\section*{Question}

An n-channel fully depleted SOI transistor has an undoped silicon film above a buried oxide and a p-type ground plane. Find the standard deviation of its threshold voltage caused by the random number and position of the ground-plane acceptors.

\paragraph{Data.} Gate length 30 nm and width 60 nm (area $A$), gate oxide $t_\mathrm{ox}$ = 1 nm, film $t_\mathrm{f}$ = 6 nm, buried oxide $t_\mathrm{b}$ = 10 nm, mean acceptor density $N$ = 10¹⁸ cm$^{-3}$. The relative permittivities are assumed: 11.7 for the semiconductor ($\varepsilon_\mathrm{s}$) and 3.9 for both oxides ($\varepsilon_\mathrm{ox}$).

\paragraph{Model.} The drain bias is zero, no field crosses the side walls, and mobile charge is neglected in the film and in the depleted part of the ground plane. The neutral ground plane is held at potential zero and reaches deeper than the depletion edge. Threshold is reached when the area mean of the front-surface potential equals an assumed $\psi_\mathrm{t}$ = 0.9 V. All numerical results belong to this model. The elementary charge is $q>0$, $C_\mathrm{ox}=\varepsilon_\mathrm{ox}/t_\mathrm{ox}$, and $y$ is the depth below the buried oxide.

With depletion depth $w$, the displacement through film and buried oxide has magnitude $qNw$. Adding the potential drops gives
\begin{equation}
\psi_\mathrm{t}=\frac{qN}{\varepsilon_\mathrm{s}}\left(\frac{w^2}{2}+wd\right),\qquad
d=t_\mathrm{f}+\frac{\varepsilon_\mathrm{s}}{\varepsilon_\mathrm{ox}}\,t_\mathrm{b},
\label{eq:drop}
\end{equation}
\begin{equation}
w=\sqrt{d^2+\frac{2\varepsilon_\mathrm{s}\psi_\mathrm{t}}{qN}}-d .
\label{eq:w}
\end{equation}
Hence $d$ = 36 nm and $w$ = 13.6 nm.

\paragraph{Mesh.} The depleted ground plane is cut into four equal layers and into columns of 2 nm by 2 nm. Each cell has the control volume $\Omega$ = 13.6 nm$^3$, with its node at the centre.

\section*{Wrong attempt (wrong answer, no marks for the result)}

An adjoint solve gives the threshold shift $G_i$ per acceptor added in cell $i$. Raising the density $N_i$ of that cell by $\delta N_i$ adds $\Omega\,\delta N_i$ acceptors, so
\begin{equation}
\frac{\partial V_T}{\partial N_i}=\Omega\,G_i .
\label{eq:chain}
\end{equation}
The density at each node fluctuates with variance
\begin{equation}
\operatorname{Var}(N_i)=N^2 \qquad\text{(wrong)},
\label{eq:slip}
\end{equation}
and independent cells add in variance:
\begin{equation}
\sigma_\mathrm{wrong}^2=\sum_i \Omega^2G_i^2N^2 .
\label{eq:wrong}
\end{equation}
The attempt reports $\sigma_\mathrm{wrong}$ = 0.234 mV.

\section*{Symptom}

Halve the cell edges in all three directions. The transistor is unchanged, yet the attempt now reports 0.0830 mV. Each term of \eqref{eq:wrong} carries $\Omega^2$, while the number of cells grows as $1/\Omega$. The sum therefore falls in proportion to $\Omega$ and tends to zero on an ever finer mesh.

\section*{Faulty line}

Equation \eqref{eq:chain} is sound; equation \eqref{eq:slip} is the fault. It gives every cell a relative fluctuation of one, whatever its volume. Let $n_i$ be the number of acceptors in the cell. For independently placed acceptors $n_i$ is Poisson distributed, with mean and variance both equal to $N\Omega$. Since $N_i=n_i/\Omega$,
\begin{equation}
\operatorname{Var}(N_i)=\frac{N\Omega}{\Omega^2}=\frac{N}{\Omega}.
\label{eq:poisson}
\end{equation}
Writing $\operatorname{Var}(N_i)=N$ is no remedy: the left side has the dimension length$^{-6}$, the right side length$^{-3}$.

\section*{Mended derivation}

\paragraph{1. One adjoint solve.} Let $\mathbf R(\mathbf u,V,\mathbf n)=0$ be the discretised device equations, with node unknowns $\mathbf u$, gate voltage $V$ and acceptor numbers $\mathbf n$. Let $\Theta(\mathbf u,V)=\Theta_\mathrm{t}$ define threshold. Write $J=\partial\mathbf R/\partial\mathbf u$, $\mathbf b=\partial\mathbf R/\partial V$, $\mathbf a_i=\partial\mathbf R/\partial n_i$ and $\mathbf c=\partial\Theta/\partial\mathbf u$. To first order, staying at threshold requires
\begin{equation}
J\,\delta\mathbf u+\mathbf b\,\delta V+\sum_i\mathbf a_i\,\delta n_i=0,\qquad
\mathbf c^{T}\delta\mathbf u+\frac{\partial\Theta}{\partial V}\,\delta V=0 .
\end{equation}
Solve $J^{T}\boldsymbol\lambda=\mathbf c$ once, for nonsingular $J$. Then $\mathbf c^{T}\delta\mathbf u=\boldsymbol\lambda^{T}J\,\delta\mathbf u$, and eliminating $\delta\mathbf u$ gives
\begin{equation}
G_i=\frac{\partial V_T}{\partial n_i}=\frac{\boldsymbol\lambda^{T}\mathbf a_i}{\partial\Theta/\partial V-\boldsymbol\lambda^{T}\mathbf b},
\label{eq:adj}
\end{equation}
provided the denominator is not zero. The same $\boldsymbol\lambda$ serves every cell.

\paragraph{2. The transistor.} At the depletion edge the unperturbed potential and its slope vanish. Moving the edge therefore does not alter the potential there to first order, and the potential change is zero at $y=w$. Averaged over a layer, lateral fluxes cancel, so $G_i$ depends on depth alone.

Take flux balances per unit area, with acceptor charge entering as $-qn/A$. Here $\Theta$ is the mean front-surface potential, so $\partial\Theta/\partial V=0$. The vector $\mathbf b$ has the single entry $C_\mathrm{ox}$, at the front surface. Below that surface $\boldsymbol\lambda$ obeys the source-free Poisson equation and vanishes at $y=w$. With its front-surface value $\lambda_\mathrm{s}$,
\begin{equation}
\frac{\lambda(y)}{\lambda_\mathrm{s}}=\frac{w-y}{d+w},
\end{equation}
and \eqref{eq:adj} becomes
\begin{equation}
G(y)=\frac{-(q/A)\,\lambda(y)}{-\lambda_\mathrm{s}C_\mathrm{ox}}
=\frac{q}{C_\mathrm{ox}A}\,\frac{w-y}{d+w},\qquad 0\le y\le w .
\label{eq:G}
\end{equation}
An acceptor directly below the buried oxide raises the threshold by 0.707 mV.

\paragraph{3. Check of $G$.} For uniform doping $V_T=V_0+\psi_\mathrm{t}+qNw/C_\mathrm{ox}$, with the work-function term $V_0$ held fixed. Differentiating at fixed $\psi_\mathrm{t}$ with \eqref{eq:w} gives
\begin{equation}
\frac{dV_T}{dN}=\frac{q}{C_\mathrm{ox}}\,\frac{w^2}{2(d+w)}=A\int_0^wG(y)\,dy ,
\end{equation}
as the sum of the single-acceptor shifts demands.

\paragraph{4. Variance.} Use \eqref{eq:chain} with the Poisson variance \eqref{eq:poisson}:
\begin{equation}
\sigma_{V_T}^2=\sum_i(\Omega G_i)^2\frac{N}{\Omega}
=\sum_iN\,G_i^2\,\Omega\;\longrightarrow\;\int N\,G^2\,d^3r .
\label{eq:right}
\end{equation}
One factor $\Omega$ remains and becomes the volume element. Inserting \eqref{eq:G},
\begin{equation}
\boxed{\;\sigma_{V_T}^2=\frac{q^2N\,w^3}{3A\,C_\mathrm{ox}^2\,(d+w)^2}\;}
\end{equation}
The result is $\sigma_{V_T}$ = 2.02 mV.

With $M$ layers, the sum in \eqref{eq:right} equals the integral times $1-1/(4M^2)$, because the nodes lie at the layer centres. The mended sum therefore converges under refinement.

\section*{Size of the error}

Dividing \eqref{eq:wrong} by the sum in \eqref{eq:right} on the same mesh gives
\begin{equation}
\frac{\sigma_\mathrm{wrong}}{\sigma_{V_T}}=\sqrt{N\Omega},
\end{equation}
the square root of the mean number of acceptors per cell.

\begin{center}
\begin{tabular}{lcc}
 & four layers & eight layers \\
\hline
$N\Omega$ & 0.0136 & 0.00170 \\
wrong $\sigma$ (mV) & 0.234 & 0.0830 \\
mended $\sigma$ (mV) & 2.00 & 2.01 \\
mended/wrong & 8.58 & 24.3 \\
\end{tabular}
\end{center}

On the first mesh the slip makes the standard deviation too small by a factor of 8.58, and the variance by a factor of 73.5. The finer mesh enlarges the error, since each cell then holds fewer acceptors on average.

The wrong standard deviation keeps falling as the cells shrink, while the mended one stays almost level and settles at 2.02 mV. Both are plotted on logarithmic axes against the lateral cell edge, with the layer thickness scaled in the same proportion and the curves drawn continuously between the possible meshes. The transistor is held fixed, with a gate of 30 nm by 60 nm, $N$ = 10¹⁸ cm$^{-3}$ and $\psi_\mathrm{t}$ = 0.9 V.

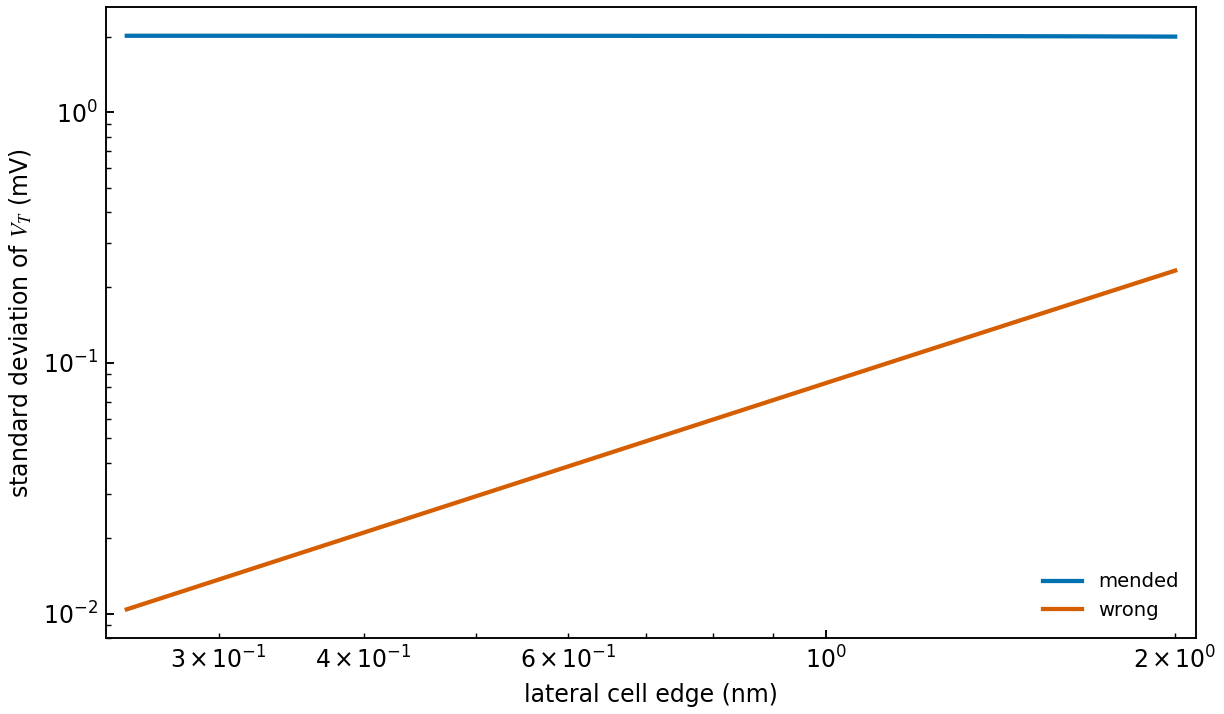

